# How does a smooth graphene p-n junction beside a metal contact filter electrons by angle?

**Question.** I have a graphene channel with a metal contact (think of Pd or Ti). Suppose the metal holds the charge-neutrality point above the Fermi level in the uncovered graphene beside its edge, while a gate holds it below the Fermi level farther out. An electron leaving the channel then crosses an n-p junction. How does its transmission depend on the angle of incidence if the potential rises linearly, and what conductance follows? How does this compare with an abrupt junction?

**Answer.** For a linear rise the transmission is a Gaussian in the transverse wavevector $k_y$. It follows from the Landau-Zener problem, which I solve below.

## Premises and conventions

- The junction lies in uncovered graphene. It is straight, runs along $y$ and has width $W$ in that direction.
- Near one valley, with $v$ the Dirac velocity and $\sigma_i$ the Pauli matrices,
$$H=v(\sigma_x p_x+\sigma_y p_y)+U(x). \tag{1}$$
- $U(x)$ is the energy of the neutrality point, and the Fermi energy is zero. Where $U<0$ the graphene is n-type, and where $U>0$ it is p-type.
- $U=-U_0$ in the channel on the left and $U=+U_0$ near the metal on the right, so both sides have $k_F=U_0/(\hbar v)$.
- Transport is elastic and phase-coherent, without disorder or valley mixing. The reservoirs attach without reflection, the temperature is zero and the bias is small.
- In the smooth junction $U$ rises linearly over a length $d$. Its slope is $F=2U_0/d>0$, which is $e$ times the magnitude of the electric field. Each mode is given the transmission of an unbounded ramp $U=Fx$.

Translation symmetry along $y$ conserves $p_y=\hbar k_y$. The other valley has $-\sigma_x p_x$ in place of $\sigma_x p_x$. Conjugation with $\sigma_y$ reverses $\sigma_x$ and keeps $\sigma_y$, so it restores (1), and both valleys transmit equally.

## Step 1: the ramp becomes a Landau-Zener problem

In the momentum representation $x=i\hbar\,\partial_p$, where $p=p_x$. The Schrödinger equation for $U=Fx$ is
$$i\hbar(\partial_t-F\partial_p)\Psi=(vp\,\sigma_x+\hbar v k_y\sigma_y)\Psi .$$
The left side is a total time derivative along the line $p=p_0-Ft$. With $\chi(t)=\Psi(p_0-Ft,t)$,
$$i\hbar\frac{d\chi}{dt}=\left[v(p_0-Ft)\sigma_x+\hbar v k_y\sigma_y\right]\chi. \tag{2}$$
This is a two-level system whose diabatic levels cross linearly in time. Their separation changes at the rate $2vF$, and their coupling is $\hbar v|k_y|$.

The velocity operator is $\dot x=v\sigma_x$. A packet arriving from the left therefore starts with $\sigma_x=+1$. At late times its $\sigma_x=+1$ part moves right and is transmitted, while its $\sigma_x=-1$ part moves left and is reflected. Hence $T$ is the probability of staying in the diabatic state $\sigma_x=+1$.

Define
$$\ell=\sqrt{\frac{\hbar v}{F}},\qquad q=k_y\ell,\qquad s=\frac{(Ft-p_0)\ell}{\hbar}.$$
Dividing (2) by $F\ell$ and using $\hbar v/(F\ell^2)=1$ gives $i\,d\chi/ds=(-s\,\sigma_x+q\,\sigma_y)\chi$. Let $a$ and $b$ be the amplitudes of $\sigma_x=+1$ and $\sigma_x=-1$, with basis phases chosen so that $\sigma_y$ exchanges them with real coefficient one. Then
$$a'=is\,a-iq\,b,\qquad b'=-is\,b-iq\,a. \tag{3}$$
Since $p_0$ has dropped out, all momentum components of a packet share the same $T$.

## Step 2: reduce the crossing to one amplitude

Let $U(s)$, written with the argument $s$, be the matrix that carries $(a,b)$ from $0$ to $s$. It is unitary because the generator in (3) is Hermitian. If $(a(s),b(s))$ solves (3), so does $(a(-s),-b(-s))$. Therefore $U(-s)=\sigma_zU(s)\sigma_z$, and evolution from $-s$ to $s$ is
$$S=U(s)U(-s)^\dagger=U(s)\,\sigma_z\,U(s)^\dagger\sigma_z .$$
With $A=U_{11}(s)$, and with $|U_{12}|^2=1-|A|^2$ from unitarity, its first element is
$$S_{11}=|U_{11}|^2-|U_{12}|^2=2|A|^2-1. \tag{4}$$

## Step 3: solve for that amplitude

Differentiate the first equation of (3) and eliminate $b$:
$$a''+(s^2+q^2-i)\,a=0 .$$
Put $a=e^{is^2/2}f$. The terms in $s^2f$ and $if$ cancel, leaving
$$f''+2is f'+q^2f=0 .$$
With $z=-is^2$ and $\nu=q^2/4$ this becomes Kummer's equation,
$$z\frac{d^2f}{dz^2}+\left(\tfrac12-z\right)\frac{df}{dz}+i\nu f=0 .$$
The element $A$ belongs to $a(0)=1$, $b(0)=0$, and hence $a'(0)=0$. The solution with these values is
$$A(s)=e^{is^2/2}\,M\!\left(-i\nu,\tfrac12,-is^2\right), \tag{5}$$
where $M$ is the confluent hypergeometric function ${}_1F_1$.

For large $|z|$ on the negative imaginary axis, the standard asymptotic form, with principal powers, is
$$M(\alpha,\beta,z)\simeq\frac{\Gamma(\beta)}{\Gamma(\beta-\alpha)}(-z)^{-\alpha}+\frac{\Gamma(\beta)}{\Gamma(\alpha)}e^{z}z^{\alpha-\beta}.$$
Here the second term falls as $1/s$, since $\alpha$ is imaginary and $\beta=1/2$. In the first term $-z=s^2e^{i\pi/2}$, so $|(-z)^{i\nu}|=e^{-\pi\nu/2}$. With $|\Gamma(\tfrac12+i\nu)|^2=\pi/\cosh\pi\nu$,
$$|A(\infty)|^2=e^{-\pi\nu}\cosh\pi\nu=\frac{1+e^{-2\pi\nu}}{2}.$$
Equation (4) gives $S_{11}=e^{-2\pi\nu}$. Squaring it and inserting $\nu=q^2/4$ yields
$$\boxed{T(k_y)=e^{-\pi q^2}=\exp\!\left(-\frac{\pi\hbar v k_y^2}{F}\right)} \tag{6}$$

An electron incident at angle $\theta$ from the junction normal has $k_y=k_F\sin\theta$. Since $F=2\hbar vk_F/d$, we have $k_F^2\ell^2=k_Fd/2$, and
$$T(\theta)=\exp\!\left(-\frac{\pi}{2}k_Fd\,\sin^2\theta\right).$$
Normal incidence gives $T=1$. Increasing $k_Fd$ lowers the transmission at every oblique angle. For $\sqrt\pi\,k_F\ell>1$, $T$ falls to $1/e$ at
$$\sin\theta_e=\frac{1}{\sqrt{\pi}\,k_F\ell}. \tag{7}$$

## Step 4: conductance of the smooth junction

Spin and valley give four equal copies of each transverse mode. The Landauer formula is $G=(4e^2/h)\sum_{k_y}T(k_y)$. With periodic boundary conditions along $y$ the modes are spaced by $2\pi/W$. For a wide junction I replace the sum by an integral:
$$G=\frac{4e^2}{h}\,\frac{W}{2\pi}\int_{-k_F}^{k_F}e^{-\pi\ell^2k_y^2}\,dk_y
=\frac{4e^2}{h}\,\frac{W}{2\pi\ell}\,\mathrm{erf}\!\left(\sqrt\pi\,k_F\ell\right).$$
For $k_F\ell\gg1$ the error function tends to one, and
$$\boxed{G_{\rm smooth}=\frac{2e^2}{\pi h}\,W\sqrt{\frac{F}{\hbar v}}} \tag{8}$$

## Step 5: the abrupt symmetric junction

Now let $U$ jump from $-U_0$ to $+U_0$ at $x=0$. On the left, the incident spinor is $(1,e^{i\theta})$ and the reflected one is $(1,-e^{-i\theta})$.

On the right the kinetic energy is negative, so velocity and wavevector point in opposite directions. The transmitted wave, which must move right, therefore has $k_x=-k_F\cos\theta$. Its spinor is $(1,e^{-i\theta})$. Continuity at $x=0$ requires
$$1+r=t,\qquad e^{i\theta}-r\,e^{-i\theta}=t\,e^{-i\theta}.$$
The solution is $r=i\sin\theta\,e^{i\theta}$ and $t=\cos\theta\,e^{i\theta}$. The incident and transmitted waves have equal norms and equal normal velocities, so
$$T_{\rm sharp}=|t|^2=\cos^2\theta=1-\frac{k_y^2}{k_F^2}.$$
The same mode sum gives
$$G_{\rm sharp}=\frac{4e^2}{h}\,\frac{W}{2\pi}\int_{-k_F}^{k_F}\left(1-\frac{k_y^2}{k_F^2}\right)dk_y
=\frac23\,\frac{4e^2}{h}\,\frac{k_FW}{\pi}. \tag{9}$$
Dividing (8) by (9),
$$\frac{G_{\rm smooth}}{G_{\rm sharp}}=\frac{3}{4k_F\ell}. \tag{10}$$

## Numbers for a metal-contact junction

Take a model contact with these assumed parameters: $v=$ 10⁶ m/s, $U_0=$ 0.15 eV, $d=$ 60 nm and $W=$ 1 µm. They describe the model, so the results are not data for Pd or Ti.

The Fermi wavevector is 0.228 nm⁻¹ and the slope is 5.00 meV/nm. They give $\ell=$ 11.5 nm and $k_F\ell=$ 2.61. The share of the Gaussian integral beyond $|k_y|=k_F$ is $\mathrm{erfc}(\sqrt\pi k_F\ell)=$ 5.60 × 10⁻¹¹, so (8) applies.

| Angle of incidence (degrees) | $T$, smooth | $T$, abrupt |
|---|---|---|
| 10 | 0.523 | 0.970 |
| 20 | 0.0811 | 0.883 |
| 40 | 1.40 × 10⁻⁴ | 0.587 |

From (7), the smooth junction's transmission drops to $1/e$ at 12.5 degrees. The conductances are

- smooth junction, from (8): 2.15 mS;
- abrupt junction, from (9): 7.49 mS.

Their ratio is 0.287, in agreement with (10). Summing the discrete modes $k_y=2\pi n/W$ directly gives 2.15 mS and 7.49 mS, which supports the replacement of the sums by integrals. In this model, then, spreading the same potential step over the length $d$ narrows the transmitted beam and lowers the junction conductance.

The transmitted beam narrows steadily as the ramp lengthens, while every curve starts from $T=1$ at normal incidence. Plotted is the transmission against the angle of incidence for the abrupt junction and for smooth ones with $d=$ 20 nm, 60 nm and 180 nm, with $U_0=$ 0.15 eV and $v=$ 10⁶ m/s held fixed.

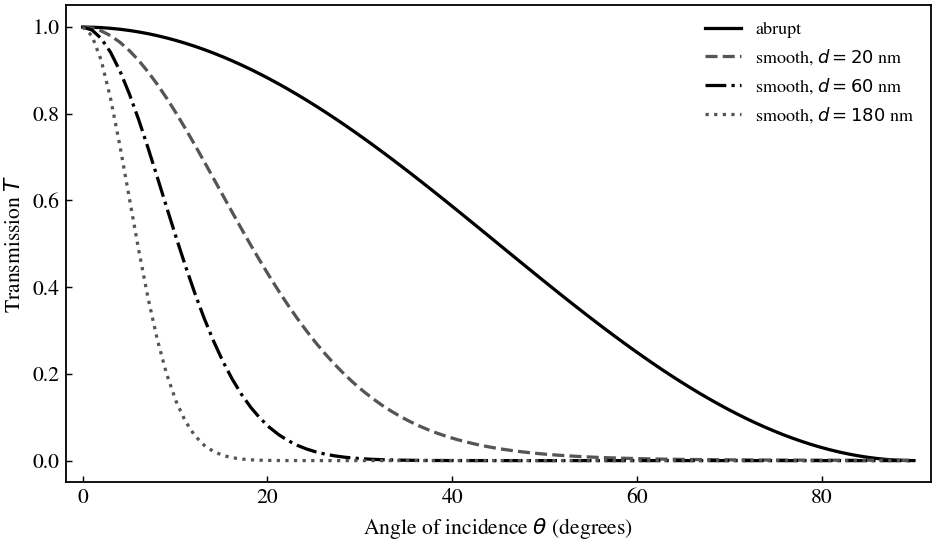

